## Appendix: The vacancy plateau of nitrided ZrO$_2$ and its low-pressure edge

### Model and conventions

A nitrided ZrO$_2$ capacitor dielectric is annealed at 900 K in equilibrium with oxygen gas. The symbol $p$ is the oxygen partial pressure divided by a reference pressure of 10⁵ Pa, so it has no unit. Charges are counted relative to the perfect crystal. A nitrogen atom on an oxygen site then carries charge $-1$ and an empty oxygen site carries charge $+2$, in units of the elementary charge. Their densities are $N=[\mathrm{N}^-]$ and $V=[\mathrm{V}^{2+}]$, and $n$ is the density of conduction electrons.

Each oxygen atom that leaves the crystal forms half an O$_2$ molecule, one vacancy V$^{2+}$ and two conduction electrons. For dilute defects and Boltzmann statistics of the electrons, the law of mass action reads

$$K=V\,n^2p^{1/2}. \tag{1}$$

The premises are:

- The nitrogen density is fixed during the anneal, and all nitrogen is singly negative.
- Holes, interstitials and other charged defects are left out of the charge balance.
- The film is homogeneous and neutral in each volume element, without a contribution from electrode charge.

The model parameters are an assumed nitrogen density $N$ = 10¹⁸ cm$^{-3}$ and an assumed reduction constant $K$ = 10⁴⁹ cm$^{-9}$ at the anneal temperature. All numbers below are results of this model. The task is to find $V$ and $n$ at $p$ = 10⁻¹⁶.

### An attempt that is wrong

**The following four steps lead to a wrong answer.**

**Step A.** Nitrogen supplies the negative charge and vacancies supply the positive charge, so neutrality reads
$$V=\frac N2.$$

**Step B.** The nitrogen density does not depend on the oxygen pressure. The vacancy density is therefore $V=N/2$ at every $p$.

**Step C.** Inserting this density into equation (1) gives
$$n=\sqrt2\,\sqrt{\frac{K}{N}}\;p^{-1/4}.$$

**Step D.** At $p$ = 10⁻¹⁶ the numbers are

- $V$ = 5.00 × 10¹⁷ cm$^{-3}$ **(wrong)**,
- $n$ = 4.47 × 10¹⁹ cm$^{-3}$ **(wrong)**.

### The symptom

Equation (1) does not reveal the fault. Step C was obtained by solving it, so the two wrong densities satisfy it identically.

The charge balance does reveal it. With all three charged species counted, the total charge density has to vanish. The wrong densities give

$$2\cdot\frac N2-N-n=-n,$$

which is −4.47 × 10¹⁹ cm$^{-3}$. The calculated electrons have no positive partner. Their density is 44.7 times the nitrogen density, although Step A rests on nitrogen being the dominant negative charge. The answer contradicts its own premise.

### The faulty line

The fault is in Step B, in the words "at every $p$". Step A is the limit $n\ll N$ of the full neutrality condition

$$V=\frac{N+n}{2}. \tag{2}$$

Step C shows that $n$ grows without bound as $p$ falls, while $N$ stays fixed. The limit therefore cannot hold down to arbitrarily low pressure. A constant nitrogen density fixes one part of the negative charge, and the electrons add a part that depends on pressure.

### The mended derivation

**One equation for the electrons.** Equation (2), inserted into equation (1), yields

$$\frac{n^2(N+n)}{2}=K\,p^{-1/2}. \tag{3}$$

With the ratio $x=n/N$ and the pressure

$$p_x=\left(\frac{K}{N^3}\right)^2, \tag{4}$$

equation (3) becomes

$$x^2(1+x)=2r,\qquad r=\sqrt{\frac{p_x}{p}}. \tag{5}$$

For $x>0$ the left side rises steadily from zero to infinity, because its derivative $2x+3x^2$ is positive. Each pressure therefore has one positive solution. At $p=p_x$ the solution is $x=1$, so $p_x$ is the pressure at which electrons and nitrogen carry equal charge. Here $p_x$ = 1.00 × 10⁻¹⁰.

**The two limits.** For $x\ll1$ equation (5) reduces to $x^2=2r$, which gives the plateau:

$$V=\frac N2,\qquad n=\sqrt2\,\sqrt{\frac{K}{N}}\;p^{-1/4}\qquad(n\ll N).$$

For $x\gg1$ it reduces to $x^3=2r$, and the nitrogen density drops out:

$$V=\frac n2,\qquad n=2^{1/3}K^{1/3}\,p^{-1/6}\qquad(n\gg N).$$

**The slope between the limits.** The logarithm of equation (5) is $2\ln x+\ln(1+x)=\text{const}-\frac{1}{2}\ln p$. Differentiation gives

$$\frac{d\ln n}{d\ln p}=-\frac{1+x}{2(2+3x)}. \tag{6}$$

This slope runs from $-1/4$ at $x\to0$ to $-1/6$ at $x\to\infty$. Since $V$ is proportional to $1+x$, its slope follows from equation (6) by multiplication with $x/(1+x)$:

$$\frac{d\ln V}{d\ln p}=-\frac{x}{2(2+3x)}.$$

It runs from $0$ on the plateau to $-1/6$ in the electron-dominated range.

The curves of $V$ and $n$ from equations (2) and (3) cross at $p_x$, where both densities equal $N$. They are plotted against the oxygen pressure together with the two plateau formulas, for fixed $N$ = 10¹⁸ cm$^{-3}$ and $K$ = 10⁴⁹ cm$^{-9}$. Toward lower pressure $V$ rises away from $N/2$, while $n$ falls increasingly short of its plateau formula.

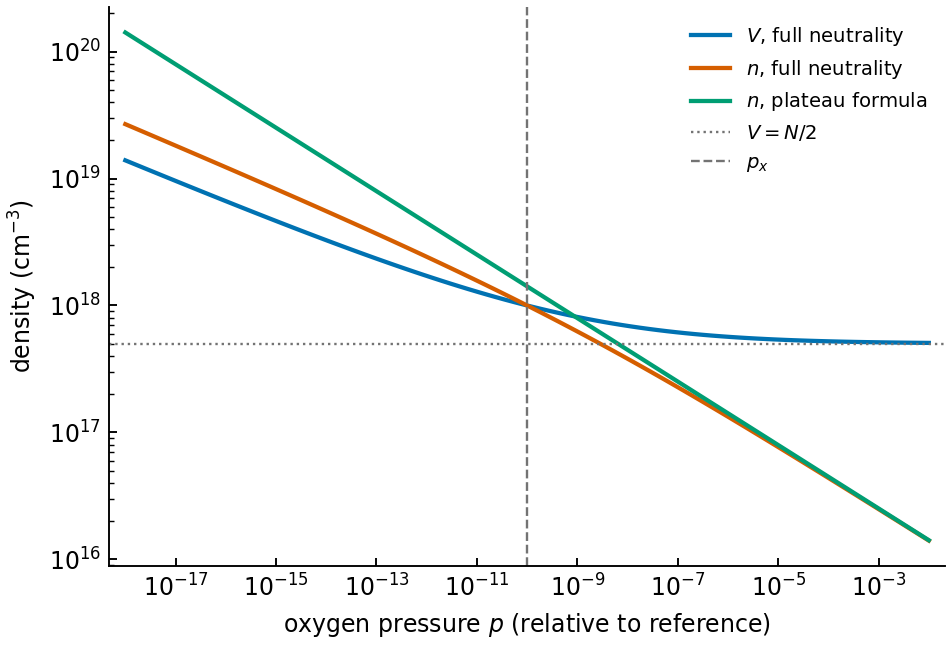

**Closed solution.** The substitution $x=y-\frac{1}{3}$ removes the quadratic term of equation (5):

$$y^3-\frac y3+\frac{2}{27}=2r.$$

Setting $y=\frac{2}{3}\cosh\theta$ and using $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$ gives $\cosh3\theta=27\,r-1$. Hence

$$x=\frac{1}{3}\left[2\cosh\!\left(\frac{\operatorname{arcosh}(27\,r-1)}{3}\right)-1\right],\qquad r\ge\frac{2}{27}. \tag{7}$$

The condition on $r$ makes the argument of arcosh at least 1. In terms of pressure it reads $p\le182.25\,p_x$, which the low-pressure anneal fulfils.

**Corrected answer.** At $p$ = 10⁻¹⁶ equation (7) gives $x$ = 12.3, and therefore

- $n=xN$ = 1.23 × 10¹⁹ cm$^{-3}$,
- $V=N(1+x)/2$ = 6.64 × 10¹⁸ cm$^{-3}$.

The total charge density now vanishes. The local slope of $n$ from equation (6) is −0.171, in place of the $-1/4$ of Step C.

Boltzmann statistics can be checked for a parabolic conduction band with an assumed density-of-states mass of 2 electron masses. Its effective density of states is

$$N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2},$$

or 3.69 × 10²⁰ cm$^{-3}$. The corrected $n$ is below one tenth of this value.

### Size of the error

**Densities.** Let $n_w$ and $V_w=N/2$ denote the wrong densities. Both pairs satisfy equation (1) at the same pressure, so $n_w^2V_w=n^2V$. With $V/V_w=1+x$ this gives

$$\frac{V}{V_w}=1+x,\qquad \frac{n_w}{n}=\sqrt{1+x}. \tag{8}$$

The wrong attempt puts the vacancy density too low by a factor of 13.3 and the electron density too high by a factor of 3.64. The table follows both calculations through the pressure range. Densities are in cm$^{-3}$.

| $p$ | $n$, plateau formula | $n$, equation (3) | $V$, plateau formula | $V$, equation (2) |
|---|---|---|---|---|
| 0.01 | 1.41 × 10¹⁶ | 1.40 × 10¹⁶ | 5.00 × 10¹⁷ | 5.07 × 10¹⁷ |
| 10⁻⁶ | 1.41 × 10¹⁷ | 1.33 × 10¹⁷ | 5.00 × 10¹⁷ | 5.66 × 10¹⁷ |
| 1.00 × 10⁻¹⁰ | 1.41 × 10¹⁸ | 1.00 × 10¹⁸ | 5.00 × 10¹⁷ | 1.00 × 10¹⁸ |
| 10⁻¹⁶ | 4.47 × 10¹⁹ | 1.23 × 10¹⁹ | 5.00 × 10¹⁷ | 6.64 × 10¹⁸ |

**Vacancies in one capacitor.** A film of thickness 6 nm and area 10⁴ nm$^2$ contains on average 398 vacancies, where the wrong attempt counts 30.

**Percolation paths.** Suppose that the vacancy density of the anneal is retained on cooling. Divide the film into cubic cells with an assumed edge $a$ = 2 nm, so that three cells span the thickness. Let each cell be defective independently with probability $Va^3$, which is 0.0531 here. A straight column of cells is a breakdown path if all three of its cells are defective. For capacitor area $A$ the mean number of such paths is

$$M=\frac{A}{a^2}\,(Va^3)^3. \tag{9}$$

The corrected density gives $M$ = 0.374, and the wrong density gives 1.60 × 10⁻⁴. By equations (8) and (9) the ratio is $(1+x)^3$, or 2340. The three-cell path raises the error of the vacancy density to the third power.

### Where the plateau ends

The relative excess of the vacancy density over its plateau value is $V/(N/2)-1=x$. Let $\delta$ be the largest excess to be tolerated. Solving equation (5) for the pressure at $x=\delta$ gives the edge of the plateau:

$$p\ge\frac{4\,p_x}{\delta^4(1+\delta)^2}. \tag{10}$$

For $\delta$ = 0.1 the edge lies at $p$ = 3.31 × 10⁻⁶, which is 3.31 × 10⁴ times $p_x$. The pressure of equal charges is thus well inside the range where the plateau formula fails this tolerance.

Equation (4) shows that $p_x$ varies as $N^{-6}$. Doubling the nitrogen density at fixed $K$ lowers the edge by a factor of 64. Solving equation (3) with $n=\delta N$ for the nitrogen density gives the amount that keeps a chosen pressure on the plateau:

$$N\ge\left[\frac{2}{\delta^2(1+\delta)}\right]^{1/3}K^{1/3}\,p^{-1/6}.$$

At $p$ = 10⁻¹⁶ and the same $\delta$ this is 5.67 × 10¹⁹ cm$^{-3}$. The plateau value $N/2$ rises with the nitrogen density as well, so this choice makes the vacancy density less sensitive to pressure without making it smaller: it becomes 3.12 × 10¹⁹ cm$^{-3}$, above the corrected value for the original film.

The plateau formula also supplies its own test. Equation (8) gives $n_w/N=x\sqrt{1+x}$, which is larger than $x$. The ratio $n_w/N$ is therefore an upper bound on the relative excess of the vacancy density. If it is at most $\delta$, the plateau holds within $\delta$. In the wrong attempt it was 44.7, and the plateau had no support at that pressure.